**Exponential punch-through barrier lowering: limits and scaling**

**1. Model and conventions**

A gate of length L_g covers an AlGaN/GaN channel from x = 0 (source edge) to x = L_g (drain edge). The potential u(x) is measured from the value the channel would have far inside a very long gate at the same gate bias. Electron potential energy is −qu plus a constant, with q > 0, so the barrier top lies where u is smallest. The edge values are u(0) = U_s and u(L_g) = U_d, with U_d ≥ U_s > 0. U_s is held fixed as the drain-edge potential changes.

In the off state the region under the gate is taken to hold no mobile charge, and its fixed charge is that of the long gate. The deviation u then has no charge source. Let u be uniform over an effective depth d of the undoped buffer, with no deviation flux through the bottom of this layer. The AlGaN barrier has thickness t. Flux balance in a slice of length dx reads

ε_x d u″ = ε_b u/t,

where ε_x is the lateral permittivity of the layer and ε_b the vertical permittivity of the barrier. Hence

u″ = u/λ², λ = √(κ t d), κ = ε_x/ε_b.

**2. Dimensional analysis**

Let A be the minimum of u under the gate. The barrier falls by qA from its long-gate height. The five quantities A, U_s, U_d, L_g and λ contain two independent dimensions, potential and length, so three groups remain:

A/U_s = f(ℓ, r), ℓ = L_g/λ, r = U_d/U_s.

Around an interior minimum at x_m the solution is u = A cosh((x − x_m)/λ). With a = x_m/λ, the edge conditions are

U_s = A cosh a, U_d = A cosh(ℓ − a).

Expanding the second gives A sinh a = (U_s cosh ℓ − U_d)/sinh ℓ. Inserting this in A² = U_s² − (A sinh a)² yields

A = √(2U_sU_d cosh ℓ − U_s² − U_d²)/sinh ℓ,
tanh a = (cosh ℓ − r)/sinh ℓ.

The minimum is interior when r < cosh ℓ. For r ≥ cosh ℓ the smallest value is U_s, at the source edge, and the barrier seen from that edge has vanished.

**3. Long and short gates**

With s = exp(−ℓ), the result factorises without approximation:

A = 2√(U_sU_d) exp(−ℓ/2) × √[(1 − rs)(1 − s/r)]/(1 − s²).

At fixed r and large ℓ,

A = 2√(U_sU_d) exp(−L_g/(2λ)) × [1 − (r + 1/r)s/2 + O(s²)].

The leading exponential therefore requires r ≪ exp(ℓ) as well as ℓ ≫ 1. An interior minimum alone does not secure it: at r = cosh ℓ the true value is A = U_s, while the square of the leading form tends to 2U_s² for large ℓ.

The leading form is an upper bound. Since r + 1/r ≥ 2, the product (1 − rs)(1 − s/r) is at most (1 − s)², which is smaller than (1 − s²)².

In the short-gate direction there are two cases.

• Equal edges, r = 1: A = U_s/cosh(ℓ/2), which becomes U_s(1 − ℓ²/8) for ℓ ≪ 1.

• Unequal edges, r > 1: the interior minimum disappears at ℓ_c = arccosh r. Just above it, with δ = ℓ − ℓ_c, the formula for tanh a gives a ≈ δ, so A ≈ U_s(1 − δ²/2). Below ℓ_c, A = U_s.

The crossover behaves as ℓ_c ≈ √(2(r − 1)) for r close to 1 and as ℓ_c ≈ ln(2r) for r ≫ 1.

**4. Small and large drain-edge potential**

Write U_d = U_s + V, where V is the potential of the drain edge relative to the source edge.

• Small V, V ≪ U_s and V ≪ U_s(cosh ℓ − 1): the full expression gives A² = [U_s² + U_sV − V²/(2(cosh ℓ − 1))]/cosh²(ℓ/2). To first order in V, A ≈ (U_s + V/2)/cosh(ℓ/2).

• Intermediate V, U_s ≪ V ≪ U_s exp(ℓ): to first order in U_s/V and in (V/U_s)s,

A ≈ 2√(U_sV) exp(−ℓ/2) × [1 + (U_s/V)/2 − (V/U_s)s/2].

The two corrections cancel at V = U_s exp(ℓ/2).

• Large V: the barrier vanishes at V_c = U_s(cosh ℓ − 1).

For a long gate, the constant 2U_s exp(−ℓ/2) and the square-root law 2√(U_sV) exp(−ℓ/2) intersect at V = U_s. This marks the crossover from the constant to the square-root dependence on V.

Differentiating A² gives the drain sensitivity

dA/dU_d = (U_s cosh ℓ − U_d)/(A sinh² ℓ).

It falls to zero at V_c, so A joins the value U_s with a continuous slope.

**5. Vertical dimensions**

In the leading regime, at fixed edge values, ln A depends on λ through −L_g/(2λ). Since λ ∝ √(κtd),

d ln A/d ln t = d ln A/d ln d = ℓ/4.

For small t or d the lowering is exponentially suppressed. For large t or d the barrier disappears once λ reaches L_g/arccosh r. Scaling L_g in proportion to √(td), at fixed κ and fixed edge values, leaves A unchanged.

The edge conditions also invert directly to the gate length that gives a chosen lowering A < U_s:

L_g = λ[arccosh(U_s/A) + arccosh(U_d/A)].

**6. Numbers for a 250 nm gate**

The model device has assumed values t = 25 nm, d = 100 nm, κ = 1, U_s = 2 V and V = 20 V. The numbers below are results of this model. They give λ = 50 nm, ℓ = 5, U_d = 22 V and r = 11.

The minimum lies 63.1 nm from the source edge. The successive estimates of A are:

• leading exponential: 1.09 V
• with the first correction in s: 1.05 V
• full expression: 1.05 V
• square-root law in V, without corrections: 1.04 V

At V = 0 the lowering potential is already 0.326 V, so raising V from 0 to 20 V adds 0.721 V. The local sensitivity dA/dU_d is 21.9 mV/V.

V is varied on logarithmic axes at fixed L_g = 250 nm, λ = 50 nm and U_s = 2 V, and the full A is compared with the constant 2U_s exp(−ℓ/2) and the square-root law. The full result passes from the constant to the square-root law around V = U_s. At large V it bends below that law and reaches U_s at V_c = 146 V, where the barrier vanishes.

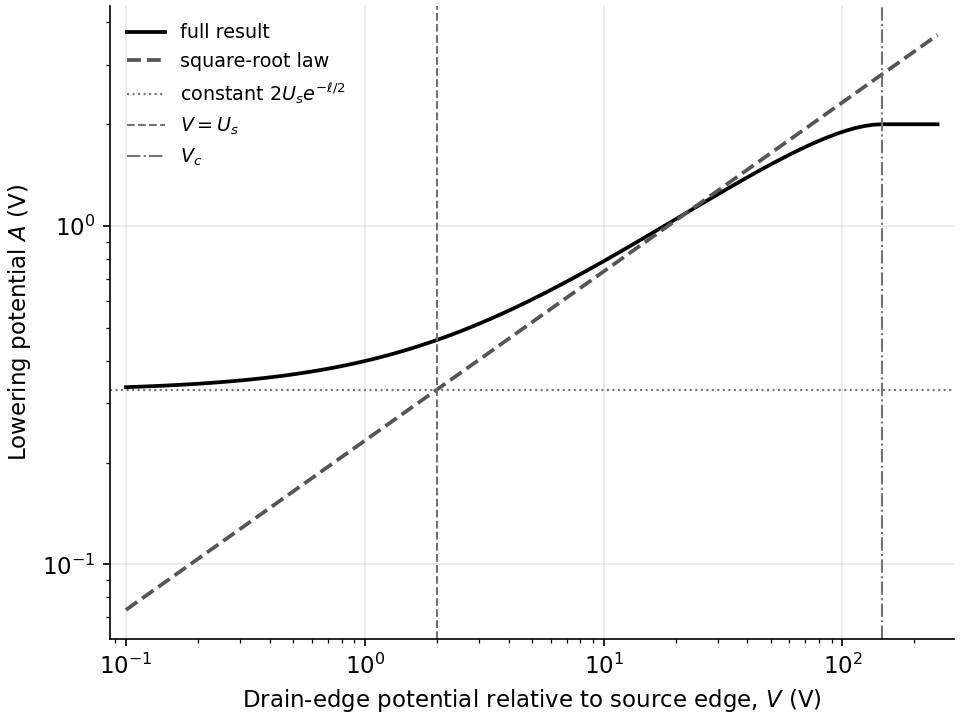

Varying the gate length at fixed edge values gives:

L_g (nm) | leading A (V) | full A (V) | barrier left, q(U_s − A) (eV)
200 | 1.80 | 1.60 | 0.396
250 | 1.09 | 1.05 | 0.952
400 | 0.243 | 0.243 | 1.76

The crossovers of the model device are:

• Barrier loss on shortening the gate: L_g = 154 nm.
• First correction equal to 0.1 in magnitude: L_g = 201 nm.
• Barrier loss on deepening the layer at the original gate length: d = 262 nm.
• Intersection of the constant and the square-root law: V = 2 V.
• Cancellation of the two square-root-law corrections: V = 24.4 V.
• Barrier loss on raising the drain-edge potential: V_c = 146 V.
• Lowering qA equal to k_BT at 300 K: L_g = 624 nm.

The last length sets a thermal criterion. For Boltzmann statistics, a fixed source quasi-Fermi level and a fixed effective density of states, the electron density at the barrier top is multiplied by exp(qA/(k_BT)) relative to the long gate. At this length the factor is e, the base of natural logarithms; for longer gates it is smaller, because the inverted formula makes A decrease as L_g grows.